**Student:** The angle rule looks purely geometric. For linear elements I get the stiffness

$$K_{ij}=-\frac D2(\cot a+\cot b)$$

for an interior edge $ij$, where $a,b$ are the angles opposite it. With the coupling $w_{ij}=-K_{ij}$, nonnegative means $a+b\le\pi$. Why should phosphorus concentration matter?

**Lecturer:** Because you moved $D$ outside the sum over triangles. Let's keep $D$ isotropic and positive, but drop the assumption that it is constant. In one triangle with third vertex $k$, let $p,q$ be the edge lengths meeting at $k$. The area is $A=\tfrac12pq\sin a$, and the basis gradients satisfy

$$\nabla\phi_i\cdot\nabla\phi_j=-\frac{pq\cos a}{4A^2}.$$

They are constant in the triangle, so integration leaves the mean diffusivity $D_a$:

$$\int_T D\,\nabla\phi_i\cdot\nabla\phi_j\,dA=-\frac{D_a}{2}\cot a.$$

The other triangle has its own mean $D_b$. Hence

$$w_{ij}=\tfrac12(D_a\cot a+D_b\cot b).$$

Constancy enters when you set $D_a=D_b$.

**Student:** Does that also spoil the three-dimensional rule?

**Lecturer:** It changes the weights. In a tetrahedron $T$, let $L_T$ be the length of the edge opposite $ij$ and $q_T$ the dihedral angle at that opposite edge. The same gradient calculation gives

$$w_{ij}=\frac16\sum_T D_TL_T\cot q_T,$$

summed over the tetrahedra containing $ij$. For constant $D$, the condition is $\sum_T L_T\cot q_T\ge0$. Writing $D_T=\bar D(1+\delta_T)$ adds $(\bar D/6)\sum_T\delta_TL_T\cot q_T$ to the constant-$D$ coupling.

**Student:** Fine, but in two dimensions I want a corrected angle, not another weighted sum.

**Lecturer:** Set $D_a=\bar D(1+\delta)$ and $D_b=\bar D(1-\delta)$. Then

$$w_{ij}=\frac{\bar D}{2}\left[\cot a+\cot b+\delta(\cot a-\cot b)\right].$$

Multiplying the bracket by the positive product $\sin a\sin b$ gives the condition

$$\sin(a+b)-\delta\sin(a-b)\ge0.$$

Hold $a$ and $\delta$ fixed. Since $\cot b$ falls as $b$ grows, there is one limiting $b$. Write the limit as $a+b=\pi-\varepsilon$. Then $\sin\varepsilon=-\delta\sin(2a+\varepsilon)$, and to first order in $\delta$

$$\boxed{a+b\le\pi-\varepsilon_1,\qquad \varepsilon_1=-\delta\sin 2a.}$$

For obtuse $a$, $\sin2a<0$. A larger diffusivity on the obtuse side therefore tightens the rule.

**Student:** That could still be a tiny shift. Show me the trench.

**Lecturer:** Take a two-dimensional model of its rounded bottom: an arc of radius $R=$ 50 nm, with silicon outside the arc. Vertex $k$ lies on the wall. Edge $ij$, of length $\ell=$ 20 nm, is perpendicular to the radius through $k$, which bisects it. The next vertex $l$ lies deeper on that radial line. The opposite angles are $a=$ 120° at $k$ and $b=$ 50° at $l$.

For phosphorus, assume $D=D_0(1+C/C_r)$, evaluated at the previous iterate and then frozen. Assume nodal values $C=C_we^{-s/\lambda}$ at distance $s$ from the wall, with assumed $C_w/C_r=$ 10 and $\lambda=$ 10 nm. Interpolate $C$ linearly in each triangle. Its mean is then the average of three nodal values, so

$$D_a=D_0\left(1+\frac{C_i+C_j+C_k}{3C_r}\right),$$

and $D_b$ follows by replacing $C_k$ with $C_l$.

The distances follow from $h_a=(\ell/2)\cot(a/2)$ and $h_b=(\ell/2)\cot(b/2)$:

$$s_k=0,\quad s_i=s_j=\sqrt{(R+h_a)^2+\ell^2/4}-R,\quad s_l=h_a+h_b.$$

| Model quantity | Value |
|---|---:|
| $D_a/D_0$ | 7.76 |
| $D_b/D_0$ | 4.64 |
| $\delta$ | 0.251 |
| First-order shift $\varepsilon_1$ | 12.5° |
| Shift without expansion in $\delta$ | 14.0° |

**Student:** My angles sum to 170°, so they pass the old rule.

**Lecturer:** Your margin below $\pi$ is 10°, smaller than either shift. The mean-diffusivity term contributes 0.811 $D_0$ to $w_{ij}$; the variation contributes −1.10 $D_0$. The total is −0.291 $D_0$: the correction reverses the sign.

**Student:** But $C_i=C_j$ here. No flow crosses that coupling, so why care?

**Lecturer:** Perturb the state. With lumped nodal areas $m_i>0$, no source and zero boundary flux,

$$m_i\frac{dC_i}{dt}=\sum_{j\ne i}w_{ij}(C_j-C_i).$$

With $D$ frozen, raising $C_j$ alone by $\Delta C$ changes $dC_i/dt$ by $w_{ij}\Delta C/m_i$. Here, adding phosphorus at $j$ lowers the rate at $i$.

**Student:** Then must I remove the obtuse angle?

**Lecturer:** Not for this edge. Halve $\ell$, keep both angles and $k$ on the wall, and evaluate the same profile at the new nodes. The contrast becomes $\delta=$ 0.155, and the coupling becomes 0.166 $D_0$, which is positive. The angles haven't changed; the diffusivity difference across the edge has.

The mean-diffusivity term alone stays positive at every edge length shown, whereas the full coupling $w_{ij}$ falls through zero between the halved edge and the original one. Both are plotted in units of $D_0$ against $\ell$, with $k$ on the wall and $a=$ 120°, $b=$ 50°, $R=$ 50 nm, $C_w/C_r=$ 10 and $\lambda=$ 10 nm held fixed.

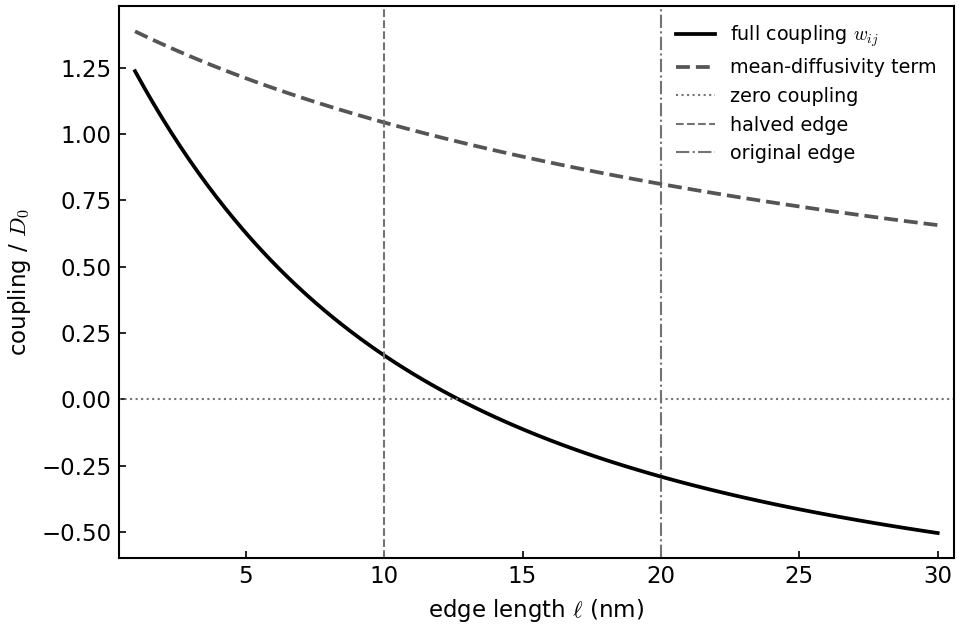

